Dopant weight percentage in borophosphosilicate glass

A borophosphosilicate film is grown from silane (SiH₄), phosphine (PH₃), diborane (B₂H₆) and oxygen. The gas panel sets flows, which count molecules, while the film specification gives weight percentages of phosphorus and boron. The derivation below links the two in three steps: from atomic ratios to oxygen content, from oxygen content to mass, and from gas flows to atomic ratios. The result is then inverted, so that flows can be found from a specified composition.

1. Premises and conventions

(a) The film contains silicon, phosphorus, boron and oxygen, and no other element. In particular, it holds no hydrogen.

(b) The film is fully oxidised and electrically neutral. In the counting of oxidation numbers, Si has +4, P has +5, B has +3 and O has −2. The corresponding oxides are SiO₂, P₂O₅ and B₂O₃.

(c) The gas feeds are constant during the deposition. At the point of the wafer under study, the net rate at which each element enters the film is constant too, and no atom leaves the film afterwards.

(d) All flows are given in standard cm³/min with one common reference temperature and pressure, and the gases are treated as ideal in that reference state. Equal flow readings then mean equal numbers of molecules per unit time. F_Si, F_P and F_B denote the flows of SiH₄, PH₃ and B₂H₆ themselves. If a hydride comes diluted, its flow is the total flow of the mixture times the mole fraction of the hydride.

The film composition is described by two atomic ratios,

r_P = N_P/N_Si and r_B = N_B/N_Si,

where N_i is the number of atoms of element i in a piece of film. The weight fractions w_P and w_B are the masses of elemental phosphorus and elemental boron divided by the total mass of the film. Expressed in percent, they are the weight percentages of the dopants. They differ from the weight fractions of the dopant oxides, which are called g_P and g_B below.

2. Oxygen content from neutrality

By premise (b), the oxidation numbers in the piece of film add up to zero:

4 N_Si + 5 N_P + 3 N_B − 2 N_O = 0.

Solving for N_O and dividing by N_Si gives

N_O/N_Si = 2 + (5/2) r_P + (3/2) r_B.

Each silicon atom thus brings two oxygen atoms, each phosphorus atom 5/2 and each boron atom 3/2. The halves come from counting per dopant atom, since P₂O₅ and B₂O₃ each contain two dopant atoms.

3. Mass of the film per silicon atom

Let A_Si, A_P, A_B and A_O be the atomic masses. By premise (a), the film mass per silicon atom is

D = A_Si + A_P r_P + A_B r_B + A_O [2 + (5/2) r_P + (3/2) r_B].

Collecting the terms without a ratio, those with r_P and those with r_B gives

D = M_Si + M_P r_P + M_B r_B,

with the oxide masses per atom of Si, P or B

M_Si = A_Si + 2 A_O,
M_P = A_P + (5/2) A_O,
M_B = A_B + (3/2) A_O.

M_Si is the mass of one SiO₂ unit, M_P is half the mass of P₂O₅, and M_B is half the mass of B₂O₃.

The mass of elemental phosphorus per silicon atom is A_P r_P, and that of elemental boron is A_B r_B. Dividing by D gives the weight fractions:

w_P = A_P r_P / (M_Si + M_P r_P + M_B r_B),
w_B = A_B r_B / (M_Si + M_P r_P + M_B r_B).

The atomic masses used are A_Si = 28.085 amu, A_P = 30.974 amu, A_B = 10.81 amu and A_O = 15.999 amu. With them, M_Si = 60.08 amu, M_P = 70.97 amu and M_B = 34.81 amu, so that

w_P = 30.97 r_P / (60.08 + 70.97 r_P + 34.81 r_B),
w_B = 10.81 r_B / (60.08 + 70.97 r_P + 34.81 r_B).

The unit amu cancels in each quotient.

4. Atomic ratios from the gas flows

Let S_i be the number of atoms of element i fed to the reactor per unit time. By premise (d), there is one constant c for all three gases such that

S_Si = c F_Si, S_P = c F_P, S_B = 2 c F_B.

The factor 2 appears because one molecule of diborane carries two boron atoms.

Let J_i be the net number of atoms of element i built into the film per unit area and unit time at the chosen point. The incorporation coefficient k_i is defined by

J_i = k_i S_i.

This defines k_i at the operating point and does not require J_i to be proportional to S_i when the feed is changed. By premise (c), J_i is constant, so after a deposition time τ the film holds J_i τ atoms of element i per unit area. The time cancels in the ratios:

r_P = J_P/J_Si = (k_P/k_Si) (S_P/S_Si),
r_B = J_B/J_Si = (k_B/k_Si) (S_B/S_Si).

With the relative incorporation efficiencies ε_P = k_P/k_Si and ε_B = k_B/k_Si, this becomes

r_P = ε_P F_P/F_Si,
r_B = 2 ε_B F_B/F_Si.

An efficiency of 1 means that the dopant enters the film in the same proportion to silicon as it has in the feed. A value above 1 means that the film is richer in the dopant, relative to silicon, than the feed.

Inserting these ratios into the weight fractions and multiplying numerator and denominator by F_Si gives the result in terms of flows:

w_P = A_P ε_P F_P / (M_Si F_Si + M_P ε_P F_P + 2 M_B ε_B F_B),
w_B = 2 A_B ε_B F_B / (M_Si F_Si + M_P ε_P F_P + 2 M_B ε_B F_B).

The oxygen flow does not appear explicitly. It acts through premise (b), and through the values of ε_P and ε_B if these depend on it.

5. Oxide fractions and the effect of dilution

The three terms of D are the masses of the three oxides per silicon atom. The oxide weight fractions are therefore

g_Si = M_Si/D, g_P = M_P r_P/D, g_B = M_B r_B/D,

and they satisfy g_Si + g_P + g_B = 1. Comparison with the elemental weight fractions gives

g_P = (M_P/A_P) w_P and g_B = (M_B/A_B) w_B.

The conversion factors are M_P/A_P = 2.29 and M_B/A_B = 3.22. A composition quoted as weight percent of P₂O₅ or B₂O₃ has to be divided by these factors before it is compared with w_P or w_B.

For small ratios, D tends to M_Si, and the phosphorus fraction takes the linear form

w_P,lin = (A_P/M_Si) r_P.

The full expression divided by this linear form is M_Si/D, hence

w_P = g_Si w_P,lin.

The same factor g_Si applies to boron. The linear form thus overstates both dopant fractions by the factor 1/g_Si, because it leaves the mass of the dopant oxides out of the film mass.

The linear form runs above both curves of the full expression, and the gap widens as r_P grows. Plotted is the phosphorus weight percentage against r_P, with r_B held at 0 and at 1/2 for the full expression; the linear form does not depend on r_B. At equal r_P, the film with boron has the lower phosphorus percentage.

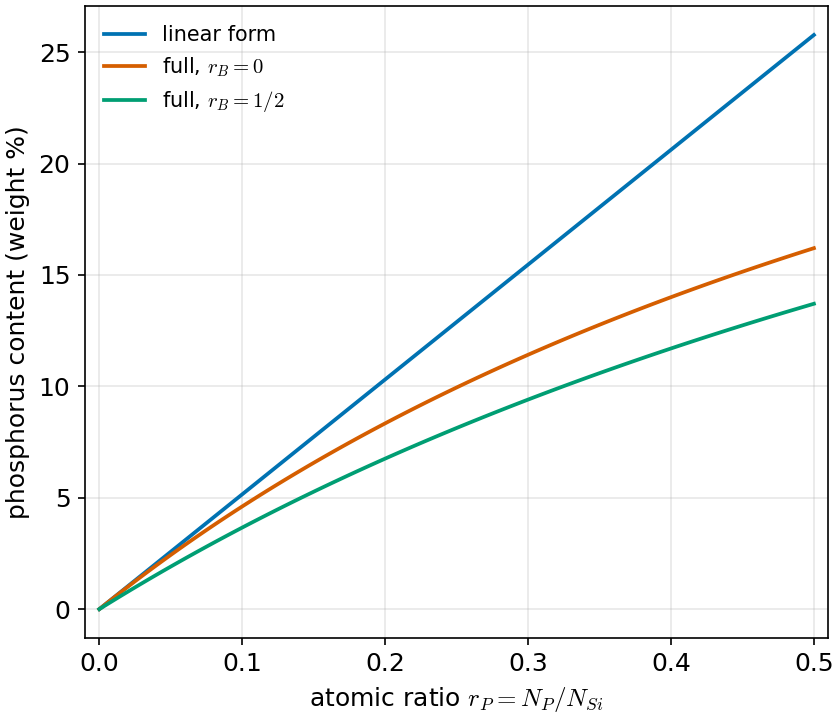

As r_P grows without limit at fixed r_B, w_P tends to A_P/M_P, the phosphorus fraction of pure P₂O₅. This is 43.6 %. For boron the corresponding limit is A_B/M_B, or 31.1 %.

6. From a specified composition to the flows

Let w_P and w_B be specified. The oxide fractions follow from section 5, and the remainder is silica:

g_Si = 1 − (M_P/A_P) w_P − (M_B/A_B) w_B.

Since g_Si = M_Si/D, the film mass per silicon atom is D = M_Si/g_Si. The definitions w_P = A_P r_P/D and w_B = A_B r_B/D then give

r_P = M_Si w_P/(A_P g_Si),
r_B = M_Si w_B/(A_B g_Si).

A film containing silicon requires g_Si > 0, which bounds the pairs (w_P, w_B) that can be specified. The flows follow from section 4:

F_P = r_P F_Si/ε_P,
F_B = r_B F_Si/(2 ε_B).

Both ratios contain g_Si, so the two dopants are coupled. Raising w_B at fixed w_P lowers g_Si and therefore raises r_P. More phosphorus per silicon atom is needed to keep the same phosphorus weight fraction, because the added boron oxide increases the film mass.

7. Sensitivity and uniformity

Taking the logarithm of w_P gives

ln w_P = ln A_P + ln r_P − ln D.

The differential of D is dD = M_P dr_P + M_B dr_B. Division by D gives

dD/D = g_P d ln r_P + g_B d ln r_B.

The relative change of the phosphorus fraction is therefore

d ln w_P = (1 − g_P) d ln r_P − g_B d ln r_B.

Exchanging the roles of the dopants gives

d ln w_B = (1 − g_B) d ln r_B − g_P d ln r_P.

All points of the wafer share the same feed flows. Between two nearby compositions on the wafer, the changes of r_P and r_B thus come from the efficiencies alone:

d ln w_P = (1 − g_P) d ln ε_P − g_B d ln ε_B.

If both efficiencies rise by the same small relative amount, w_P rises by g_Si times that amount, since 1 − g_P − g_B = g_Si.

A change of the silane flow at fixed dopant flows and fixed efficiencies changes both ratios by −d ln F_Si. This gives

d ln w_P = −g_Si d ln F_Si,

and the same relation holds for w_B.

8. Numerical illustration

Consider a model deposition with the flows F_Si = 50, F_P = 4 and F_B = 8 standard cm³/min of SiH₄, PH₃ and B₂H₆. The relative incorporation efficiencies are assumed to be ε_P = 1.2 and ε_B = 0.8. The compositions found below are those of this model.

The oxygen flow is 300 standard cm³/min. Complete conversion of the hydrides to the three oxides and water would take 2 O₂ per SiH₄, 2 O₂ per PH₃ and 3 O₂ per B₂H₆. That is 132 standard cm³/min in total, which the oxygen flow exceeds. The atom balance thus permits full oxidation, which remains a premise.

Atomic ratios:
r_P = ε_P F_P/F_Si = 0.0960
r_B = 2 ε_B F_B/F_Si = 0.256

Film mass per silicon atom:
D = M_Si + M_P r_P + M_B r_B = 75.81 amu

Dopant weight percentages:
phosphorus: w_P = A_P r_P/D = 3.92 %
boron: w_B = A_B r_B/D = 3.65 %

Oxide weight percentages:
SiO₂: 79.3 %
P₂O₅: 8.99 %
B₂O₃: 11.8 %

The linear form of section 5 would give 4.95 % phosphorus, which is too high by the factor 1/g_Si = 1.26.

For uniformity, the coefficients at this composition are 1 − g_P = 0.910 for a relative change of ε_P and −g_B = −0.118 for a relative change of ε_B. A small rise of the boron efficiency towards the wafer edge therefore lowers the phosphorus percentage there, even if ε_P is the same everywhere.

Now let the boron content be raised to 4.5 % while the phosphorus content stays at 3.92 %. The silane flow and the assumed efficiencies are kept. Section 6 gives

g_Si = 0.765, r_P = 0.0994, r_B = 0.327,

and hence the new flows

F_P = 4.14 standard cm³/min of PH₃,
F_B = 10.2 standard cm³/min of B₂H₆.

The phosphine flow has to rise although the phosphorus percentage is unchanged. If the diborane flow alone were raised to its new value, the phosphorus content would fall to 3.80 %. The oxygen flow also exceeds the amount needed for complete conversion of the new feed, 139 standard cm³/min.